SOLUTION KEY: DIFFUSION OF AN ADATOM THROUGH FCC AND HCP HOLLOWS

QUESTION

A single Al adatom moves on an Al(111) terrace without edges or defects. It rests in threefold hollows of two kinds, fcc and hcp. Each fcc hollow has three hcp neighbours, and each hcp hollow has three fcc neighbours. The adatom hops from an fcc hollow to each neighbour at the rate k_f, and from an hcp hollow to each neighbour at the rate k_h. Both rates are positive and constant in time, successive hops are independent of earlier ones, and there are no longer jumps. The surface lattice constant a is the distance between adjacent hollows of the same kind.

(a) Find the tracer diffusion coefficient D, defined by ⟨r²⟩ = 4Dt at long times.
(b) Evaluate D at 60 K for the model below.
(c) Find the error made when the two rates are averaged without the equilibrium site occupations.

Model for (b) and (c): k_f = ν exp(−E_f/k_BT) and k_h = ν exp(−E_h/k_BT), with the same prefactor ν. All parameters are assumed: a = 0.29 nm, ν = 5 × 10¹² s⁻¹, E_f = 30 meV and E_h = 50 meV. The energies are barriers measured from the bottom of the hollow that the adatom leaves. Both directions cross the same saddle, so the hcp hollow is the deeper one, by E_h − E_f. The numerical results belong to this model of Al on Al(111).

1. AN ATTEMPT THAT IS WRONG

The following attempt reaches a wrong answer. Its lines are numbered for reference.

W1. Adjacent fcc and hcp hollows are a/√3 apart, so each hop has the squared length a²/3.

W2. The three hop vectors out of any hollow add to zero. The mean of the next hop is therefore zero whatever the previous hops were, and the cross terms in ⟨r²⟩ vanish. Hence ⟨r²⟩ = (a²/3) × (mean number of hops).

W3. There are equally many fcc and hcp hollows, so the mean rate per neighbour is (k_f + k_h)/2. With three neighbours, the adatom hops at the mean total rate Γ = 3(k_f + k_h)/2.

W4. Therefore ⟨r²⟩ = (a²/3)Γt = a²(k_f + k_h)t/2.

W5. Division by 4t gives

D_wrong = a²(k_f + k_h)/8.   [WRONG]

For the model at 60 K this gives D_wrong = 1.62 × 10⁻⁶ cm²/s.

2. THE SYMPTOM

Let k_h tend to zero while k_f stays fixed. An adatom that enters an hcp hollow then stays there for an ever longer time, and long-range diffusion must stop. The attempt gives a²k_f/8 instead, which is not zero.

The same conflict appears at finite rates if k_f > 3k_h. Hops out of fcc and hops out of hcp alternate, so their numbers differ by at most one. The mean number of hops out of hcp up to time t is at most 3k_h t, the value for an adatom that spends all its time in hcp hollows. The mean total number of hops is therefore at most 6k_h t + 1. With W2, the long-time diffusion coefficient obeys

D ≤ (a²/3)(6k_h)/4 = a²k_h/2.

For the model at 60 K the bound is 1.33 × 10⁻⁷ cm²/s. The value from W5 lies above it, so the attempt contradicts its own hop rates.

3. THE FAULTY LINE

The fault is in W3. Equal numbers of hollows do not imply equal probabilities of finding the adatom in them. A mean hop rate over time must weight each rate by the fraction of time spent in the corresponding hollow. W3 gives both kinds the weight 1/2, which is the equilibrium weight if and only if k_f = k_h.

Lines W1 and W2 are correct and are kept. W4 and W5 follow correctly from W3 and carry its error forward.

4. THE MENDED DERIVATION

Step 1: geometry. Put the x axis along a close-packed row. The hop vectors from an fcc hollow to its hcp neighbours are

δ₁ = (0, a/√3),
δ₂ = (−a/2, −a/(2√3)),
δ₃ = (a/2, −a/(2√3)).

From an hcp hollow the vectors are −δ₁, −δ₂ and −δ₃. In both cases they add to zero, and each has the squared length a²/3. The sum of the squared x components is a²/2, the sum of the squared y components is also a²/2, and the sum of the products of x and y components is zero. Diffusion is therefore isotropic in the surface plane.

Step 2: occupations. Let P_f and P_h = 1 − P_f be the probabilities of finding the adatom in any fcc and in any hcp hollow. Hops change them according to

dP_f/dt = −3k_f P_f + 3k_h P_h.

In equilibrium the left side is zero, so k_f P_f = k_h P_h. Together with P_f + P_h = 1 this gives

p_f = k_h/(k_f + k_h),   p_h = k_f/(k_f + k_h).

The hollow with the smaller escape rate has the larger occupation. For the model at 60 K, k_f = 1.51 × 10¹⁰ s⁻¹ and k_h = 3.16 × 10⁸ s⁻¹, so p_f = 0.0205 and p_h = 0.980.

Step 3: mean square displacement. A hop by δ changes r² by 2r·δ + δ². Summed over the three hops out of a hollow, the first term vanishes and the second gives a². Hence

d⟨r²⟩/dt = a²(k_f P_f + k_h P_h).

Step 4: insertion of the equilibrium occupations. Both terms in the bracket equal k_f k_h/(k_f + k_h), so

⟨r²⟩ = 2a² k_f k_h t/(k_f + k_h).

Step 5: result. Division by 4t gives

D = a² k_f k_h/[2(k_f + k_h)].

This answers part (a). As k_h tends to zero, D tends to zero. Since k_f/(k_f + k_h) is less than 1, D also stays below the bound a²k_h/2. For k_f = k_h = k it becomes a²k/4, and there the wrong formula agrees with it.

The diffusion coefficient in units of a²k_f is plotted against k_h/k_f for the correct and the wrong formula, with a and k_f held fixed. The two curves touch at k_h = k_f, and on either side the wrong one lies higher. As k_h tends to zero, the correct curve falls to zero while the wrong one ends at 1/8.

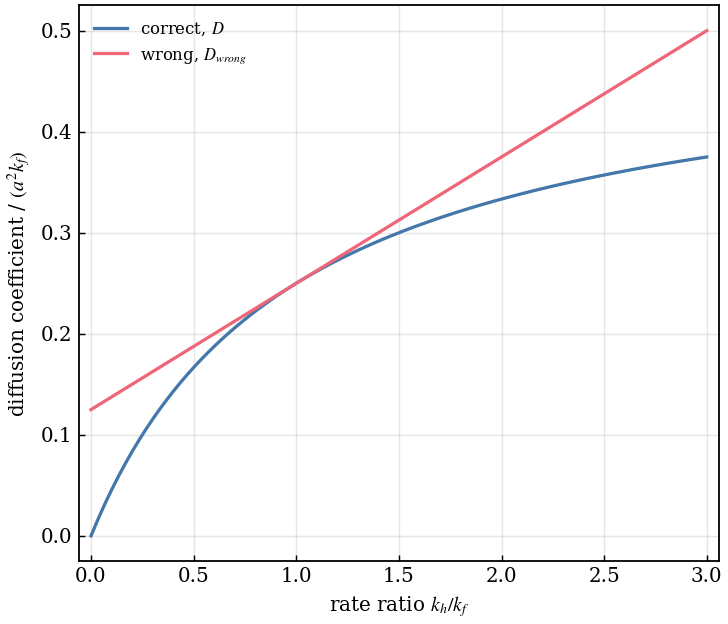

Step 6: other starting conditions. The solution of the equation in step 2 is

P_f(t) = p_f + [P_f(0) − p_f] exp[−3(k_f + k_h)t].

The occupations approach equilibrium from any start, so the long-time slope of ⟨r²⟩ is the one found in step 4. For an adatom placed in either kind of hollow with probability 1/2, integration of step 3 gives

⟨r²⟩ = 4Dt + a²(k_f − k_h)²/[6(k_f + k_h)²] × {1 − exp[−3(k_f + k_h)t]}.

The second term never exceeds a²/6. The initial slope of this expression is a²(k_f + k_h)/2, the slope in W4. The wrong attempt has thus extended the initial slope for equal occupations to all times.

5. CHECK BY THE DECAY OF A DENSITY WAVE

Let the occupations of the fcc and hcp hollows vary along x as n_f exp(iqx) and n_h exp(iqx). The hop rates give

dn_f/dt = −3k_f n_f + k_h S n_h,
dn_h/dt = k_f S n_f − 3k_h n_h,

with S = 1 + 2 cos(qa/2). A solution proportional to exp(λt) requires

λ² + 3(k_f + k_h)λ + k_f k_h(9 − S²) = 0.

To second order in q, 9 − S² = 3q²a²/2. The root that vanishes with q is then

λ = −k_f k_h(9 − S²)/[3(k_f + k_h)] = −q² a² k_f k_h/[2(k_f + k_h)].

Diffusion requires λ = −Dq² in this order. The coefficient agrees with step 5, without any occupation having been put in by hand.

6. SIZE OF THE ERROR

The ratio of the wrong to the correct result is

D_wrong/D = (k_f + k_h)²/(4k_f k_h) = 1 + (k_f − k_h)²/(4k_f k_h).

It is never less than 1, so the slip cannot underestimate D. With equal prefactors it becomes

D_wrong/D = cosh²[(E_h − E_f)/(2k_BT)].

The lattice constant and the prefactor cancel. The error depends on the difference of the two barriers and on the temperature, and for unequal barriers it grows on cooling.

Part (b), model at 60 K:

Correct: D = 1.30 × 10⁻⁷ cm²/s.
Wrong: D_wrong = 1.62 × 10⁻⁶ cm²/s.

Part (c), factor by which the wrong value is too large in the same model:

At 40 K: 83.3.
At 60 K: 12.5.
At 80 K: 5.06.

The error carries over to times. With equilibrium occupations at the start, the root-mean-square displacement reaches 50 nm at t = L²/(4D), where L is that displacement. At 60 K the correct time is 4.81 × 10⁻⁵ s, while the wrong coefficient gives 3.86 × 10⁻⁶ s.

The temperature dependence is wrong as well. Define the effective activation energy as E_eff = −d ln D/d(1/k_BT), with a and ν held constant. Differentiation of the two formulas gives

correct: E_eff = p_f E_f + p_h E_h,
wrong: E_eff = p_h E_f + p_f E_h.

The slip interchanges the weights of the two barriers. At 60 K the correct value is 49.6 meV and the wrong one is 30.4 meV. The correct D is governed mainly by escape from the deeper hcp hollow, whereas the wrong formula gives the greater weight to escape from the shallower fcc hollow.

FINAL ANSWER

D = a² k_f k_h/[2(k_f + k_h)]. For the model of Al on Al(111) at 60 K, D = 1.30 × 10⁻⁷ cm²/s, and averaging the rates without the equilibrium occupations makes it too large by a factor of 12.5.